# Selective growth on periodic GaAs stripes: my open-fraction error and its repair

## Model and conventions

GaAs stripe windows of width $w$ repeat with period $P$, and SiO2 masks fill the gaps, so the open fraction is $f=w/P$ with $0<f<1$. The coordinate $x$ runs across the stripes with $x=0$ at a window centre; $y$ points up into the gas from the surface $y=0$. The stripes are infinitely long and the surface is flat.

My premises are:

- steady diffusion with constant $D$, no flow and no gas-phase reaction for $0<y<d$, hence $\nabla^2c=0$;
- a fixed precursor concentration $c=c_0$ at $y=d$;
- perfectly absorbing GaAs, $c=0$ on the windows;
- perfectly reflecting SiO2, $\partial c/\partial y=0$ on the masks, with no surface diffusion.

Flux counts as positive towards the surface, so the local flux is $j=D\,\partial c/\partial y$ at $y=0$. I write $\bar J$ for its mean over a full period and $J_w$ for its mean over a window. As the mask takes up nothing,

$$J_w=\frac{P}{w}\,\bar J. \tag{1}$$

For numbers I set $w=$ 10 µm and $P=$ 100 µm. The layer thickness $d=$ 500 µm, the diffusivity $D=$ 10 cm²/s and the concentration $c_0=$ 10¹³ cm⁻³ are assumed. All fluxes below are therefore those of the model.

## Wrong attempt: mean flux taken as proportional to open area

**This section is wrong. I keep it to locate the error.**

Without a mask, the concentration is linear in $y$ and the flux is

$$J_0=\frac{Dc_0}{d}. \tag{2}$$

With the mask in place, I argued that each window still receives the flux of the unmasked surface:

$$J_w=J_0\qquad\text{(wrong)}. \tag{3}$$

Averaging over the period then gave

$$\bar J_{\text{wrong}}=\frac{w}{P}\,\frac{Dc_0}{d}. \tag{4}$$

In the model this is 2.00 × 10¹⁴ cm⁻² s⁻¹ averaged over the period, and 2.00 × 10¹⁵ cm⁻² s⁻¹ on the GaAs.

The limit $w\to P$ does not expose the error, because (4) then returns the correct unmasked flux (2).

## The symptom: a mask that feels no depletion

I average the concentration over one period at fixed height:

$$\bar c(y)=\frac1P\int_{-P/2}^{P/2}c(x,y)\,dx .$$

Averaging Laplace's equation removes the $x$-derivative, since the slopes at the two ends of a period cancel. So $\bar c''=0$, and flux conservation fixes the slope as $\bar J/D$. At the surface,

$$\bar c(0)=c_0-\frac{\bar J d}{D}. \tag{5}$$

The windows contribute zero to $\bar c(0)$. If $c_m$ is the mean concentration on the mask, then $\bar c(0)=(1-f)c_m$, and

$$c_m=\frac{c_0-\bar Jd/D}{1-f}. \tag{6}$$

Inserting the wrong flux (4) gives

$$c_m=\frac{c_0-fc_0}{1-f}=c_0 .$$

The mean concentration on the mask would equal that at the top of the layer, for every $w<P$. This is impossible. By the strong maximum principle, together with the zero normal derivative on the mask, a solution that is zero on the windows and $c_0$ at the top stays strictly below $c_0$ everywhere under the top. Hence $c_m<c_0$, and (6) yields

$$\bar J>\frac{w}{P}\,\frac{Dc_0}{d}. \tag{7}$$

So the open-fraction estimate is a strict lower bound on the mean flux, not its value.

## The faulty line

The faulty line is (3). Equation (1) is mere bookkeeping and survives. Line (3) gives each window only the precursor from the column of gas directly above it. That would need vertical flux lines, but precursor above the mask diffuses sideways to the neighbouring windows.

The transport resistance shows the same fault. Writing $c_0/\bar J=(d+L)/D$ defines an extra length $L$ due to the pattern. The wrong result (4) implies

$$L_{\text{wrong}}=d\left(\frac Pw-1\right), \tag{8}$$

which grows with the layer thickness. It extends the constriction from the surface through the whole layer.

## Mended derivation

### A map that straightens the flux lines

Let $z=x+iy$ and

$$s=\sin\frac{\pi w}{2P}.$$

In the half-strip $|x|<P/2$, $y>0$, I define $\zeta=\xi+i\eta$ by

$$s\,\sin\frac{\pi\zeta}{P}=\sin\frac{\pi z}{P},\qquad |\xi|<\frac P2,\quad \eta>0. \tag{9}$$

The sine takes the half-strip conformally to the upper half-plane, division by $s$ keeps that half-plane, and the inverse sine returns to a half-strip. Thus $\zeta$ is analytic and $\eta$ is harmonic. Its boundary values are the required ones:

- On the window, $|\sin(\pi x/P)|<s$, so $\zeta$ is real and $\eta=0$.
- On the mask, $|\sin(\pi x/P)|>s$, so $\xi=\pm P/2$. As $\xi$ is constant there, the Cauchy–Riemann equations give $\partial\eta/\partial y=0$.
- On the side lines $x=\pm P/2$, $\xi$ is again constant, so no flux crosses them and the solution continues periodically.

### Normalising the flux

On the window, (9) gives

$$\xi=\frac P\pi\arcsin\!\left[\frac{\sin(\pi x/P)}{s}\right],$$

and $\partial\eta/\partial y=\partial\xi/\partial x$. Across the window $\xi$ rises from $-P/2$ to $P/2$, so the integral of $\partial\eta/\partial y$ is $P$, and its mean over the period is 1. A field with mean flux $\bar J$ is therefore

$$c=\frac{\bar J}{D}\,\eta(x,y). \tag{10}$$

### The far field

From $|\sin(a+ib)|^2=\sin^2a+\sinh^2b$ it follows that $\sinh b\le|\sin(a+ib)|\le\cosh b$ for $b\ge0$. Applied to both sides of (9), this gives

$$s\sinh\frac{\pi\eta}{P}\le\cosh\frac{\pi y}{P},\qquad
s\cosh\frac{\pi\eta}{P}\ge\sinh\frac{\pi y}{P}. \tag{11}$$

For $y/P\to\infty$ each hyperbolic function approaches half its growing exponential. The two bounds then close on $s\,e^{\pi\eta/P}=e^{\pi y/P}$, and

$$\eta\to y+L,\qquad
L=\frac P\pi\ln\frac{1}{\sin(\pi w/2P)}. \tag{12}$$

Setting $c=c_0$ at $y=d\gg P$ in (10) gives the mended result:

$$\boxed{\;\bar J=\frac{Dc_0}{d+L},\qquad
J_w=\frac Pw\,\frac{Dc_0}{d+L}\;} \tag{13}$$

The layer resistance $d/D$ and the spreading resistance $L/D$ add in series. Unlike $L_{\text{wrong}}$, the length $L$ contains no $d$.

### Is the layer thick enough?

At finite $d$, (11) confines $\eta(x,d)$ between

$$\eta_-=\frac P\pi\,\mathrm{arcosh}\frac{\sinh(\pi d/P)}{s},\qquad
\eta_+=\frac P\pi\,\mathrm{arsinh}\frac{\cosh(\pi d/P)}{s},$$

provided $\sinh(\pi d/P)\ge s$. The functions $c_0\eta/\eta_+$ and $c_0\eta/\eta_-$ obey the conditions on windows and masks, and at the top they lie below and above $c_0$ respectively. By the maximum principle they enclose the true solution everywhere. All three vanish on the windows, so their fluxes are ordered in the same way:

$$\frac{Dc_0}{\eta_+}\le\bar J\le\frac{Dc_0}{\eta_-}. \tag{14}$$

The length $d+L$ lies between $\eta_-$ and $\eta_+$ too, because $\sinh[\pi(d+L)/P]\le\cosh(\pi d/P)/s$ and $\cosh[\pi(d+L)/P]\ge\sinh(\pi d/P)/s$. For my geometry $\eta_+/\eta_--1$ is below 1 × 10⁻⁶, which bounds the relative error of (13) from the finite layer thickness.

### Back to the symptom

On the mask, (9) and (10) give the concentration

$$c(x,0)=\frac{\bar J}{D}\,\frac P\pi\,\mathrm{arcosh}\!\left[\frac{|\sin(\pi x/P)|}{s}\right]. \tag{15}$$

Numerical integration of (15) over the mask gives a period-averaged surface concentration $\bar JL/D$. This agrees with (5) and (13), since $c_0-\bar Jd/D=\bar JL/D$. The mean on the mask alone is now 0.117 $c_0$, below $c_0$ as it must be.

## Size of the error for the GaAs stripes

The spreading length is $L=$ 59.1 µm, whereas the wrong attempt implied $L_{\text{wrong}}=$ 4500 µm.

| Quantity | Wrong attempt | Mended result |
|---|---:|---:|
| Mean flux over the period (cm⁻² s⁻¹) | 2.00 × 10¹⁴ | 1.79 × 10¹⁵ |
| Mean flux on GaAs (cm⁻² s⁻¹) | 2.00 × 10¹⁵ | 1.79 × 10¹⁶ |
| Mean flux relative to the unmasked surface | 0.100 | 0.894 |

Both fluxes are too small by the same factor,

$$\frac{\bar J}{\bar J_{\text{wrong}}}=\frac Pw\,\frac{d}{d+L}, \tag{16}$$

which is 8.94 here. The wrong attempt misses 88.8 % of the deposited precursor. The factor does not depend on the assumed $D$ and $c_0$, but it does depend on the assumed $d$. For fixed $w$ and $P$ it rises towards $P/w$ as $d$ increases, so a thicker layer makes the error worse.

Stripe width $w$ is varied in the plot at fixed $P=$ 100 µm and $d=$ 500 µm, with both period-averaged fluxes given relative to the unmasked flux $J_0$. As the windows narrow, the wrong estimate falls in proportion to $w$, whereas the mended flux falls far less over the plotted range. The two meet only at $w=P$, where the mask vanishes.

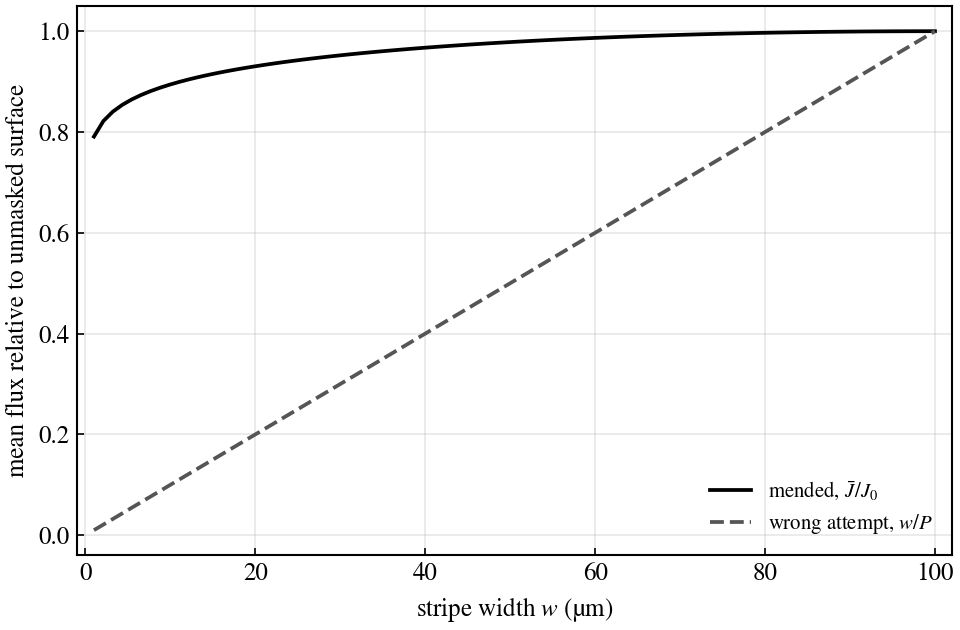

The error also hides the pattern dependence. If I keep the stripe width and widen the period to 200 µm, (3) predicts no change in the flux on GaAs. Equation (13) predicts an increase by a factor of 1.69: each stripe collects precursor from a wider mask, while the larger $L$ offsets part of the gain. The bound on the finite-thickness error, 1 × 10⁻⁶, holds for this period as well.

Finally, the window flux is not uniform. Differentiating $\xi$ gives

$$j(x)=\bar J\,\frac{\cos(\pi x/P)}{\sqrt{s^2-\sin^2(\pi x/P)}}. \tag{17}$$

It is smallest at the stripe centre, where $j(0)=\bar J/s$, and has an integrable inverse-square-root divergence at the mask edges. For the original period, the centre receives 0.639 of the window mean. Equation (13) therefore fixes the average initial growth flux on a stripe, and (17) distributes it across the width.